Bogoliubov transformation, spectrum and structure factor

1. Model and premises

Consider N identical bosons of mass m, all in the same internal state, in a periodic box of volume V in d dimensions. For d = 2, V is an area. The density is n = N/V. The operator a†_k creates a particle in the plane wave of wave vector k, and

[a_k, a†_p] = δ_kp,   [a_k, a_p] = 0.   (1)

As an index, k denotes the vector; elsewhere it denotes the magnitude, except in the scalar product k·r. A primed sum Σ′ runs over all k ≠ 0, so that k and −k are counted separately. The derivation rests on four premises.

(i) The particles have the kinetic energy e_k = ħ²k²/2m and a repulsive contact interaction of strength g > 0, with the dimension of energy times volume. The plane waves are restricted to k ≤ k_c. This cutoff is part of the definition of the model and makes every sum over wave vectors finite.

(ii) The gas is at rest and in its ground state, T = 0. The mode k = 0, the condensate, holds N₀ ≫ 1 particles, and the number N′ = N − N₀ in the other modes satisfies N′ ≪ N.

(iii) The operators a₀ and a†₀ are replaced by the number √N₀. This drops their commutator, 1, in comparison with N₀ and sets the phase of the condensate to zero.

(iv) The Hamiltonian is kept to second order in the operators with k ≠ 0, and the density fluctuation to first order.

By premise (i) the Hamiltonian is

H = Σ_k e_k a†_k a_k + (g/2V) Σ a†_p a†_q a_r a_s,   (2)

where the second sum runs over all wave vectors with p + q = r + s.

2. The quadratic Hamiltonian

Sort the interaction terms by the number of indices that are zero. The term with four zero indices gives gN₀²/2V. There is no term with three zero indices and one nonzero index, because momentum conservation forces the fourth to vanish as well.

Two zero indices can be chosen in six ways. In four of them one creation operator and one annihilation operator belong to the condensate, and the remaining pair is a†_k a_k. The choice r = s = 0 leaves a†_k a†_−k, and the choice p = q = 0 leaves a_k a_−k. Terms with fewer zero indices are of third or fourth order and are dropped by premise (iv). The interaction becomes

gN₀²/2V + (gN₀/2V) Σ′ (4 a†_k a_k + a†_k a†_−k + a_k a_−k).   (3)

The fixed quantity is N, so N₀ must be eliminated through N₀ = N − Σ′ a†_k a_k. To second order,

N₀² = N² − 2N Σ′ a†_k a_k.

In the second term of (3), which is already of second order, N₀ is replaced by N. The coefficient of a†_k a_k in the interaction is then 2gn − gn = gn. Adding the kinetic energy gives

H₂ = gnN/2 + Σ′ [A_k a†_k a_k + (B/2)(a†_k a†_−k + a_k a_−k)],   (4)

with

A_k = e_k + gn,   B = gn.

The terms proportional to B/2 create and destroy pairs of particles with opposite momenta. They couple each mode k to the mode −k, and different pairs (k, −k) are independent of each other.

3. The Bogoliubov transformation

Both a_k and a†_−k lower the momentum by ħk, so a linear combination of the two changes the momentum by a definite amount. Introduce new operators by

a_k = u_k b_k − v_k b†_−k,   a†_−k = u_k b†_−k − v_k b_k,   (5)

where u_k and v_k are real and even in k. The minus sign is a convention that will make v_k positive. If the b operators obey Bose commutation rules, then

[a_k, a†_p] = (u_k² − v_k²) δ_kp,   [a_k, a_−k] = −u_k v_k + v_k u_k = 0,

and the commutators [a_k, a_p] with p ≠ −k vanish term by term. Agreement with (1) therefore requires

u_k² − v_k² = 1.   (6)

Under this condition (5) has the inverse b_k = u_k a_k + v_k a†_−k, and the same calculation shows that (1) implies Bose commutation rules for the b operators.

Omitting the index on u, v and A, the products in (4) become

a†_k a_k = u² b†_k b_k + v² b_−k b†_−k − uv (b†_k b†_−k + b_−k b_k),

a_k a_−k = u² b_k b_−k + v² b†_−k b†_k − uv (b_k b†_k + b†_−k b_−k),

and a†_k a†_−k is the adjoint of the second line. Insert these in (4), bring each product into normal order with b b† = b† b + 1, and rename −k as k where needed under the sum. The result is

H₂ = gnN/2 + Σ′ (Av² − Buv)
  + Σ′ [A(u² + v²) − 2Buv] b†_k b_k
  + Σ′ [(B/2)(u² + v²) − Auv] (b†_k b†_−k + b_k b_−k).   (7)

The Hamiltonian is diagonal when the bracket in the last line vanishes. To satisfy (6), write u = cosh θ and v = sinh θ, so that u² + v² = cosh 2θ and 2uv = sinh 2θ. The condition reads

tanh 2θ = B/A.

For k ≠ 0 and g > 0 we have 0 < B/A < 1, so there is one real solution, and it is positive. With the abbreviation ε_k = √(A² − B²) it gives

u_k² + v_k² = (e_k + gn)/ε_k,   2u_k v_k = gn/ε_k.   (8)

Combining the first of these with (6),

u_k² = v_k² + 1 = (e_k + gn)/(2ε_k) + 1/2.   (9)

By (8), the coefficient of b†_k b_k in (7) is (A² − B²)/ε_k = ε_k. The constant contributed by each mode is

Av² − Buv = (A² − B²)/(2ε_k) − A/2 = (ε_k − A)/2.

Finally A² − B² = (A − B)(A + B) = e_k(e_k + 2gn). Hence

H₂ = E₀ + Σ′ ε_k b†_k b_k,   (10)

ε_k = √[e_k (e_k + 2gn)],   (11)

E₀ = gnN/2 + (1/2) Σ′ (ε_k − e_k − gn).   (12)

Equation (10) describes independent bosonic quasiparticles of momentum ħk and energy ε_k. Every ε_k is positive, so the ground state |Ω⟩ is the state without quasiparticles, b_k|Ω⟩ = 0, and its energy is E₀.

4. Phonons and particles

Define a speed c and a healing length ξ by

c = √(gn/m),   ξ = ħ/√(2mgn).   (13)

With this convention for ξ, e_k = gn (kξ)², and the spectrum takes the form

ε_k = ħck √(1 + k²ξ²/2).   (14)

For kξ ≪ 1 it is linear, ε_k ≈ ħck: the quasiparticles are phonons with the sound speed c. The same speed follows from the condensate term gN²/2V of the energy. Its pressure is P = −∂(gN²/2V)/∂V = gn²/2, and the hydrodynamic relation mc² = ∂P/∂n gives mc² = gn. In this range (9) reduces to u_k² ≈ v_k² ≈ mc/(2ħk), so b†_k contains the creation of a particle at k and the removal of one at −k with nearly equal amplitudes.

For kξ ≫ 1, with k still below the cutoff, expansion in gn/e_k gives

ε_k = e_k + gn − (gn)²/(2e_k) + …,   v_k² = (gn/2e_k)² + ….   (15)

Here u_k tends to 1 and v_k to 0. The quasiparticle becomes a single particle whose energy is raised by gn. The two regimes meet at kξ = 1, where the kinetic energy equals gn.

The spectrum leaves the phonon line ħck smoothly, bends upward around kξ = 1 and approaches e_k + gn from below, so that its distance from the free-particle parabola e_k tends to gn. The figure shows these four energies in units of gn against kξ, a form in which the curves are the same for every m, g and n.

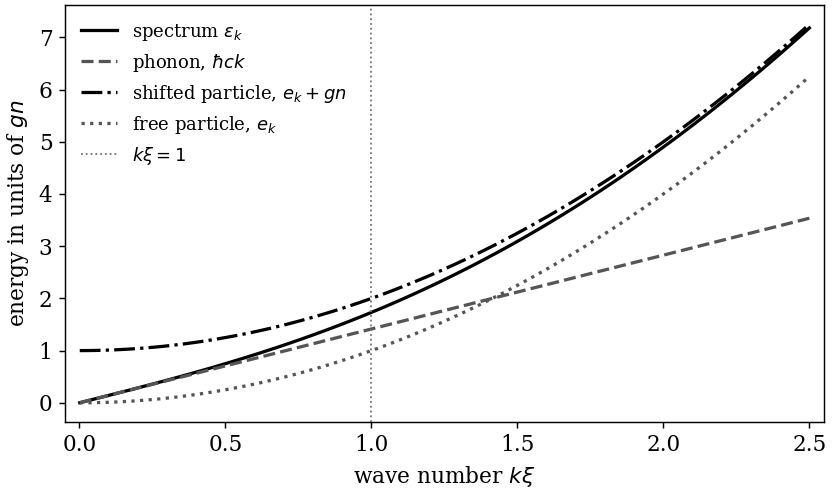

5. Ground state and depletion

Let |j, l⟩ be the state with j particles in mode k and l particles in mode −k, and put t = v/u < 1. The ground state is a product, with each pair (k, −k) taken once, of the factors

|Ω_k⟩ = (1/u) Σ_j (−t)^j |j, j⟩,   j = 0, 1, 2, ….   (16)

To verify this, apply b_k = u a_k + v a†_−k. The coefficient of |j − 1, j⟩ in the result is proportional to √j (v − ut), which is zero. The same holds for b_−k by symmetry. The geometric series Σ_j t^(2j) = 1/(1 − t²) = u² confirms the normalization.

Expectation values in |Ω⟩ follow from (5), since ⟨b_k b†_k⟩ = 1 and all normally ordered products of b operators have zero mean:

⟨a†_k a_k⟩ = v_k²,   ⟨a_k a_−k⟩ = −u_k v_k.   (17)

The interaction thus keeps N′ = Σ′ v_k² particles outside the condensate at T = 0. This number has to be small compared with N for premise (ii) to be met.

We evaluate it for d = 2 in the limit of a large box. The sum becomes V ∫ d²k/(2π)², which for an isotropic integrand equals (mV/2πħ²) ∫ de, with e = e_k as the variable. Differentiating (11) gives dε/de = (e + gn)/ε, so that (9) can be written

v² = (1/2)(dε/de − 1).

The integral is then elementary. With e_c and ε_c the values of e_k and ε_k at the cutoff,

N′/V = (m/4πħ²)(ε_c − e_c).

Since ε² = (e + gn)² − (gn)², the difference ε_c − e_c is less than gn, and by (15) it approaches gn as the cutoff grows. Therefore

N′/N < mg/(4πħ²)   (d = 2).   (18)

In two dimensions the condition mg/ħ² ≪ 4π thus makes the ground state consistent with N′ ≪ N, whatever the density and the cutoff.

6. The structure factor

The Fourier component of the density operator n(r) is

ρ_k = ∫ n(r) exp(−ik·r) dV = Σ a†_p a_q,

where the sum runs over all p and q with q − p = k. For k ≠ 0 its mean vanishes in the uniform gas, and the static structure factor is defined as the fluctuation per particle,

S(k) = ⟨ρ_k ρ†_k⟩/N.   (19)

The terms of first order in ρ_k are those with p = 0 or q = 0. At this order √N₀ may be replaced by √N, and (5) gives

ρ_k = √N (a_k + a†_−k) = √N (u_k − v_k)(b_k + b†_−k).   (20)

Acting on the ground state, the adjoint creates one quasiparticle:

ρ†_k|Ω⟩ = √N (u_k − v_k) b†_k|Ω⟩.   (21)

The squared norm of this state is N S(k). From (8),

(u_k − v_k)² = (e_k + gn)/ε_k − gn/ε_k = e_k/ε_k,

and so, at T = 0 and under premises (i) to (iv),

S(k) = e_k/ε_k = kξ/√(2 + k²ξ²).   (22)

For kξ ≪ 1 the structure factor vanishes linearly, S(k) ≈ ħk/(2mc). For kξ ≫ 1 it tends to 1, which is also its value at every k ≠ 0 for the ideal condensate, g = 0.

The origin of the suppression is seen by evaluating (19) with the particle operators in (20) and the averages (17):

S(k) = 1 + 2v_k² − 2u_k v_k.

The occupation of the modes ±k adds 2v_k² to the ideal value. The pair amplitude, negative because of the alternating signs in (16), subtracts 2u_k v_k. Since u_k > v_k > 0, the second effect is the larger, and S(k) < 1.

The dynamic structure factor resolves the fluctuation in frequency. Define it by

S(k, ω) = (1/N) Σ_f |⟨f|ρ†_k|Ω⟩|² δ(ω − (E_f − E₀)/ħ),

where |f⟩ are the eigenstates of H₂ and E_f their energies. By (21) a single state contributes, so

S(k, ω) = (e_k/ε_k) δ(ω − ε_k/ħ).   (23)

Its integral over ω is S(k). Its first moment is ∫ ħω S(k, ω) dω = e_k, independent of g, which is the f-sum rule. The spectrum can therefore be recovered from the static fluctuations through Feynman's relation ε_k = ħ²k²/[2m S(k)].

7. Numerical illustration: a polariton condensate

As a model of exciton-polaritons in a GaAs microcavity, take a two-dimensional gas of bosons with one polarization state, infinite lifetime and a parabolic dispersion up to the cutoff, in its ground state. We assume a mass m = 10⁻⁴ mₑ, where mₑ is the free-electron mass, and a coupling g = 5 eV nm². The cutoff is assumed to lie above all the wave numbers considered below. The results belong to this model and its assumed parameters.

At a density n = 10¹⁰ cm⁻², the interaction energy and the scales (13) are

gn = 0.500 meV,   c = 9.38 × 10⁵ m/s,   ξ = 0.873 μm.

The dimensionless coupling is mg/ħ² = 0.00656. By (18), the fraction of particles outside the condensate is less than 5.22 × 10⁻⁴, consistent with premise (ii). Equations (9), (11) and (22) give the following values.

kξ      k (μm⁻¹)      e_k (meV)      ε_k (meV)      v_k²      S(k)
0.1      0.115      0.00500      0.0709      3.06      0.0705
0.3      0.344      0.0450      0.217      0.757      0.208
1      1.15      0.500      0.866      0.0774      0.577
3      3.44      4.50      4.97      0.00252      0.905

The first row lies in the phonon regime. Its energy exceeds ħck by 0.25 percent, the mode holds 3.06 particles on average, and the mean-square density fluctuation is reduced to 7.05 percent of that of the ideal condensate. The last row lies in the particle regime. Its energy is 0.50 percent below e_k + gn, the mean occupation has fallen to 0.00252, and the mean-square density fluctuation has recovered to 90.5 percent of the ideal value.